# Heat capacity of hydrogen on Cu(111) with electronic friction: response to friction, mass, stiffness and memory

## Model

An H atom of mass $M$ moves along one coordinate $q$ on a Cu(111) surface. There are two cases. The *bound* atom sits in a harmonic well of force constant $K=M\omega_0^2$. The *free* atom has $K=0$ and moves on a length $L$, with $L\to\infty$ taken at fixed temperature. Electronic friction is modelled by a bath of harmonic oscillators tied to the atom by springs:

$$H=H_S+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}(x_j-q)^2\right],\qquad H_S=\frac{p^2}{2M}+\frac{Kq^2}{2}.$$

Atom and bath together are in canonical equilibrium, with $\beta=1/kT$ and partition function $Z_{\rm tot}$. The bath with $q$ held fixed has the partition function $Z_B$, independent of $q$. Define

$$Z=\frac{Z_{\rm tot}}{Z_B},\qquad C=k\beta^2\frac{\partial^2\ln Z}{\partial\beta^2}=C_{\rm tot}-C_B. \tag{1}$$

The bath enters through the Laplace transform of the friction kernel, which is assumed to take the Drude form in the continuum limit:

$$\hat\gamma(z)=\frac1M\sum_j\frac{m_j\omega_j^2\,z}{z^2+\omega_j^2}\;\to\;\frac{\gamma\,\omega_D}{z+\omega_D}. \tag{2}$$

Here $\gamma$ is the damping rate, $\eta=M\gamma$ the friction coefficient and $1/\omega_D$ the memory time. The parameters $\eta$, $\omega_D$ and $K$ belong to the surface and do not depend on $M$ or $T$.

The reference state has $M$ = 1.008 amu and $T$ = 0.1 K, with the assumed parameters $\hbar\omega_0$ = 100 meV, $\gamma$ = 1 ps⁻¹ and $\hbar\omega_D$ = 1 eV. All numbers below are results of this model, not properties of copper.

## Question

Give the sign and size of the change in $C$, for the bound and the free atom, when one thing is changed:

- (a) $\eta$ is doubled.
- (b) H is replaced by deuterium, of mass 2.014 amu.
- (c) $K$ is halved.
- (d) $\omega_D$ is lowered to $\gamma$.
- (e) $\omega_D$ is lowered to $\gamma/2$.

Does $d\langle H_S\rangle/dT$ respond to (e) as $C$ does? What does (a) do to the free atom at 300 K?

## Reduced partition function

Start with a finite bath, and let $\Omega_l$ be the normal frequencies of $H$. Eliminating the bath block from the determinant of the equations of motion gives

$$\prod_l(z^2+\Omega_l^2)=Q(z)\prod_j(z^2+\omega_j^2),\qquad Q(z)=z^2+z\hat\gamma(z)+\omega_0^2. \tag{3}$$

With the Matsubara frequencies $\nu_n=2\pi n/\hbar\beta$, a mode of frequency $\Omega$ contributes the factor

$$\frac1{2\sinh(\beta\hbar\Omega/2)}=\frac1{\beta\hbar\Omega}\prod_{n\ge1}\frac{\nu_n^2}{\nu_n^2+\Omega^2}.$$

Use (3) at $z=\nu_n$ and at $z\to0$:

$$Z=Z_{\rm cl}\prod_{n\ge1}\frac{\nu_n^2}{Q(\nu_n)},\qquad Z_{\rm cl}=\begin{cases}1/\beta\hbar\omega_0&\text{bound},\\ L\sqrt{M/2\pi\hbar^2\beta}&\text{free}.\end{cases} \tag{4}$$

In the free case the zero mode is the centre of mass. It contributes $L\sqrt{M_{\rm tot}/2\pi\hbar^2\beta}$, with $M_{\rm tot}=M+\sum_jm_j$. Since $Q(z)/z^2\to M_{\rm tot}/M$, the prefactors $1/\beta\hbar\Omega$ of the other modes, divided by those of the bath, supply $\sqrt{M/M_{\rm tot}}$. This leaves the $Z_{\rm cl}$ stated.

Now insert the Drude form (2):

$$(z+\omega_D)Q(z)=z^3+\omega_Dz^2+(\omega_0^2+\gamma\omega_D)z+\omega_0^2\omega_D=\prod_{i=1}^3(z+\lambda_i).$$

For the bound atom all three $\lambda_i$ have positive real parts, by the Hurwitz criterion with $\gamma>0$. For the free atom $\lambda_3=0$, and

$$\lambda_{1,2}=\frac{\omega_D}{2}\mp\sqrt{\frac{\omega_D^2}{4}-\gamma\omega_D}$$

have positive real parts. In both cases $\sum_i\lambda_i=\omega_D$.

Put $\Lambda_i=\beta\hbar\lambda_i/2\pi$ and $\Lambda_D=\beta\hbar\omega_D/2\pi$. The $n$th factor in (4) becomes $n^2(n+\Lambda_D)/\prod_i(n+\Lambda_i)$. Because $\sum_i\Lambda_i=\Lambda_D$, the exponential factors in the Weierstrass products of the gamma functions cancel, and

$$Z=Z_{\rm cl}\,\frac{\Gamma(1+\Lambda_1)\,\Gamma(1+\Lambda_2)\,\Gamma(1+\Lambda_3)}{\Gamma(1+\Lambda_D)}. \tag{5}$$

## Heat capacity

Each $\Lambda$ is proportional to $\beta$. In (1), a factor $\Gamma(1+\Lambda)$ therefore contributes $\Lambda^2\psi'(1+\Lambda)$ to $C/k$, where $\psi'$ is the trigamma function. The factor $Z_{\rm cl}$ contributes 1 (bound) or 1/2 (free). With $\sum'$ running over the nonzero roots, both cases read

$$\frac Ck={\sum_i}'f(\Lambda_i)-f(\Lambda_D),\qquad f(\Lambda)=\Lambda^2\psi'(1+\Lambda)-\Lambda+\frac12. \tag{6}$$

**Mode density.** For $\operatorname{Re}\Lambda>0$, Binet's second formula for $\ln\Gamma$ gives

$$f(\Lambda)=\int_0^\infty\frac{x^2}{\sinh^2x}\,\frac{\Lambda\,dx}{x^2+\pi^2\Lambda^2}.$$

Set $x=\beta\hbar\omega/2$. Then (6) becomes

$$\frac Ck=\int_0^\infty\rho(\omega)\,\frac{x^2}{\sinh^2x}\,d\omega,\qquad \pi\rho={\sum_i}'\frac{\lambda_i}{\lambda_i^2+\omega^2}-\frac{\omega_D}{\omega_D^2+\omega^2}. \tag{7}$$

One oscillator has the heat capacity $kx^2/\sinh^2x$, so $\rho$ is the mode density of the coupled system minus that of the bath. Each term of $\rho$ has weight 1/2. The total weight is thus 1 (bound) or 1/2 (free), and this is the limit of $C/k$ as $T\to\infty$.

The sum in (7) equals $\operatorname{Re}[Q'(i\omega)/Q(i\omega)]$, which can be written without the roots:

$$\rho=\frac{\gamma\omega_D^2\left[\omega_0^2\omega_D^2+\omega^2(\omega_D^2-\omega_0^2-\gamma\omega_D)+3\omega^4\right]}{\pi(\omega_D^2+\omega^2)\,N(\omega)}, \tag{8}$$

$$N(\omega)=\omega_D^2(\omega_0^2-\omega^2)^2+\omega^2(\omega_0^2-\omega^2+\gamma\omega_D)^2.$$

For the free atom set $\omega_0=0$.

**Low temperature.** For large $|\Lambda|$, $f=1/(6\Lambda)-1/(30\Lambda^3)+O(\Lambda^{-5})$. If $2\pi kT/\hbar$ is small against $\omega_D$ and every nonzero $|\lambda_i|$,

$$\frac Ck=\frac\pi3\,\frac{kT}{\hbar}\,\tau-\frac{4\pi^3}{15}\left(\frac{kT}{\hbar}\right)^3\sigma+O(T^5), \tag{9}$$

with $\tau=\sum'\lambda_i^{-1}-\omega_D^{-1}=\pi\rho(0)$ and $\sigma=\sum'\lambda_i^{-3}-\omega_D^{-3}$. The quantities $\tau$ and $\sigma/3$ are the coefficients of $z$ and $z^3$ in $\ln Q$ (bound, index $b$) or $\ln(Q/z)$ (free, index $f$). Expanding,

$$\tau_b=\frac{\gamma}{\omega_0^2}=\frac\eta K,\qquad \tau_f=\frac1\gamma-\frac1{\omega_D}=\frac{M-\eta/\omega_D}{\eta}, \tag{10}$$

$$\sigma_b=\frac{\gamma^3}{\omega_0^6}-\frac{3\gamma}{\omega_0^4}\left(1-\frac\gamma{\omega_D}\right)+\frac{3\gamma}{\omega_0^2\omega_D^2},\qquad \sigma_f=\frac1{\gamma^3}-\frac3{\gamma^2\omega_D}-\frac1{\omega_D^3}.$$

## Prediction by reasoning

The reference state has $2\pi kT/\hbar\gamma$ = 0.0823, $\gamma/\omega_0$ = 0.00658 and $\gamma/\omega_D$ = 6.58 × 10⁻⁴. Predict from the linear term of (9): $C$ follows the mode density at zero frequency, and the ratio of new to old heat capacity is the ratio of the times $\tau$.

These times can be read from the slow response of the atom,

$$MQ(z)=K+\eta z+\left(M-\frac{\eta}{\omega_D}\right)z^2+\dots$$

For the bound atom $\tau$ is friction over stiffness. For the free atom it is mass over friction, with the mass reduced by the memory term $\eta/\omega_D$.

**(a) Friction doubled.** The undamped bound atom has its weight at $\omega_0$, far above $kT/\hbar$. Friction draws a tail down to $\omega=0$, of height proportional to $\eta$, so $C$ doubles. The undamped free atom has its weight at $\omega=0$. Friction spreads that weight over a width $\gamma$ and lowers the height, so $C$ falls to about half. The two responses have opposite signs.

**(b) Deuterium.** Both $\gamma$ and $\omega_0^2$ scale as $1/M$. The mass cancels in $\tau_b$, so the bound atom shows no isotope effect at order $T$, although its vibration frequency drops. For the free atom the width $\gamma$ shrinks, and $C$ rises by about the mass ratio, 1.998.

**(c) Well softened.** Halving $K$ doubles $\tau_b$ and hence $C$. The change does not apply to the free atom.

**(d) Memory with $\omega_D=\gamma$.** The time $\tau_b$ does not contain $\omega_D$, so the bound atom is unaffected at order $T$. For the free atom the memory term cancels the mass and $\tau_f=0$. With $\sigma_f=-3/\gamma^3$, the leading term is positive and cubic:

$$\frac Ck=\frac{4\pi^3}{5}\left(\frac{kT}{\hbar\gamma}\right)^3. \tag{11}$$

**(e) Memory with $\omega_D=\gamma/2$.** The bound atom is again unaffected at order $T$. For the free atom $\tau_f=-1/\gamma$, so $C$ changes sign and keeps nearly its magnitude.

## Calculation

Evaluate the integral (7) with the density (8), without expanding in $T$. In the reference state the bound atom has $C/k$ = 5.940 × 10⁻⁷ and the free atom has $C/k$ = 0.01368. The linear term of (9) gives 5.940 × 10⁻⁷ and 0.01370.

The table lists the ratio of $C$ after the change to $C$ in the reference state. Predictions are from (10).

| Change | Bound, predicted | Bound, calculated | Free, predicted | Free, calculated |
|---|---|---|---|---|
| (a) $\eta\to2\eta$ | 2 | 2.0000 | 0.4997 | 0.5002 |
| (b) deuterium | 1 | 1.0000 | 1.9987 | 1.9908 |
| (c) $K\to K/2$ | 2 | 2.0000 | – | – |
| (d) $\omega_D\to\gamma$ | 1 | 0.9960 | 0 | 0.0041 |
| (e) $\omega_D\to\gamma/2$ | 1 | 0.9843 | -1.0007 | -0.9845 |

The largest relative departure from a nonzero prediction is 1.6 %. For the free atom in (d), the integral gives $C/k$ = 5.57 × 10⁻⁵, and the cubic law (11) gives 5.57 × 10⁻⁵.

The departures in row (e) come from the cubic term of (9). Relative to the linear term it is

$$\delta=-\frac{4\pi^2}{5}\left(\frac{kT}{\hbar}\right)^2\frac\sigma\tau.$$

This is −1.62 % for the bound atom and −1.76 % for the free atom. The integrals depart from the linear law by −1.57 % and −1.75 %.

**The negative value.** For the free atom in (e), $C/k$ = −0.0135. By (1) this is a difference of two heat capacities, each a sum of positive mode contributions, so it implies no instability. At $\omega_0=0$, (8) is negative where

$$3\omega^2<\omega_D(\gamma-\omega_D).$$

For $\gamma\le\omega_D$ there is no such frequency, and $C>0$ at every $T>0$. For $\gamma>\omega_D$ the coupled system has fewer low-frequency modes than the bath alone, and $C$ is negative at low $T$. The total weight is still 1/2, so $C$ must pass through zero on heating. In case (e) the integral (7) vanishes at $T$ = 0.858 K.

## Response of the mean system energy

Define $C_S=d\langle H_S\rangle/dT$, with the average taken in the coupled equilibrium state. The susceptibility of $q$ is $1/[MQ(-i\omega)]$. The fluctuation–dissipation theorem for $\langle q^2\rangle$ and $\langle p^2\rangle$ gives

$$\langle H_S\rangle=\int_0^\infty\rho_S(\omega)\,\frac{\hbar\omega}{2}\coth\frac{\beta\hbar\omega}{2}\,d\omega,$$

$$\rho_S=\frac{\omega^2+\omega_0^2}{\pi\omega}\operatorname{Im}\frac1{Q(-i\omega)}=\frac{\gamma\omega_D^2(\omega^2+\omega_0^2)}{\pi N(\omega)}.$$

So $C_S$ is the integral (7) with $\rho_S$ in place of $\rho$. Since $\rho_S>0$, $C_S$ is positive at every $T>0$.

**Prediction.** For the bound atom $\pi\rho_S(0)=\gamma/\omega_0^2$, so $C_S$ and $C$ agree at order $T$. For the free atom $\pi\rho_S(0)=1/\gamma$, and at order $T$

$$\frac{C_S}{k}=\frac\pi3\,\frac{kT}{\hbar\gamma},\qquad \frac{C-C_S}{k}=-\frac\pi3\,\frac{kT}{\hbar\omega_D}.$$

The memory time is absent from the slope of $C_S$. Change (e) should leave $C_S$ nearly unaltered while it reverses $C$.

**Calculation.** For the free atom $C_S/k$ goes from 0.01369 to 0.01377, a change of less than 1 %. Meanwhile $C/k$ goes from 0.01368 to −0.01347. The two definitions describe different quantities: $C$ includes the change in the energy of the bath oscillators and their springs, and $C_S$ does not.

The ratio $\omega_D/\gamma$ is varied in the plot, which shows $C$ and $C_S$ of the free atom from the full integrals at fixed $T$ = 0.1 K and $\gamma$ = 1 ps⁻¹. The two nearly agree for short memory, $\omega_D\gg\gamma$. As $\omega_D$ is lowered, $C_S$ stays almost constant, while $C$ falls, passes through zero close to case (d) and reaches nearly the opposite of its reference value in case (e).

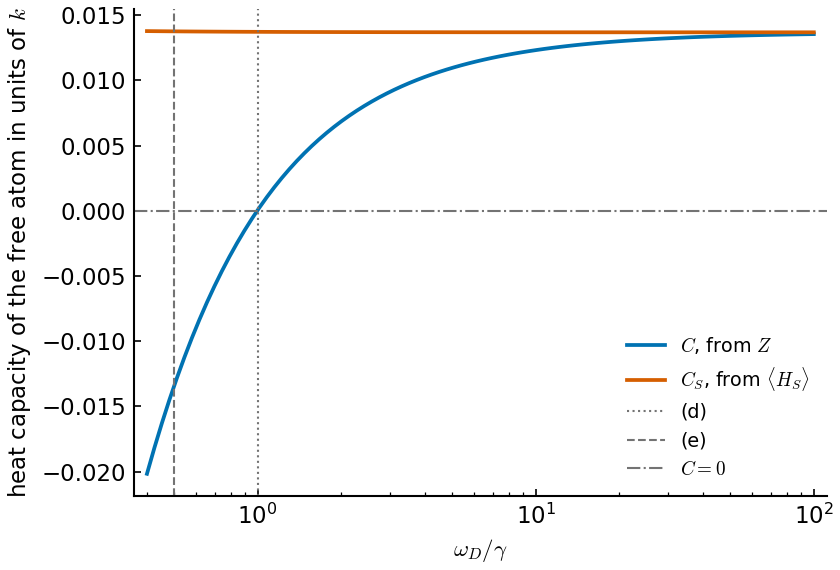

## Friction doubled on a warm surface

Take the free atom with the reference parameters at 300 K. Now $\Lambda_1$ = 0.00405 and $\Lambda_D$ = 6.16, so the premise of (9) is replaced by $\Lambda_1\ll1\ll\Lambda_D$.

**Prediction.** For $\gamma\ll\omega_D$, $\lambda_1\simeq\gamma$, and (6) gives $f(\Lambda_1)=1/2-\Lambda_1+O(\Lambda_1^2)$. Since $\Lambda_2=\Lambda_D-\Lambda_1$, the remaining terms are $f(\Lambda_2)-f(\Lambda_D)\simeq\Lambda_1/(6\Lambda_D^2)$, which is dropped against $\Lambda_1$. Hence

$$\frac Ck\simeq\frac12-\frac{\hbar\gamma}{2\pi kT}.$$

Doubling $\eta$ should again lower $C$, now by $\hbar\gamma/2\pi kT$ = 0.00405 in units of $k$.

**Calculation.** Equation (6) gives $C/k$ = 0.49599 before the change and 0.49203 after it, a drop of 0.00396, which is 2.2 % below the prediction. The same doubling of the friction thus removes 50.0 % of the free atom's heat capacity at 0.1 K and 0.80 % at 300 K.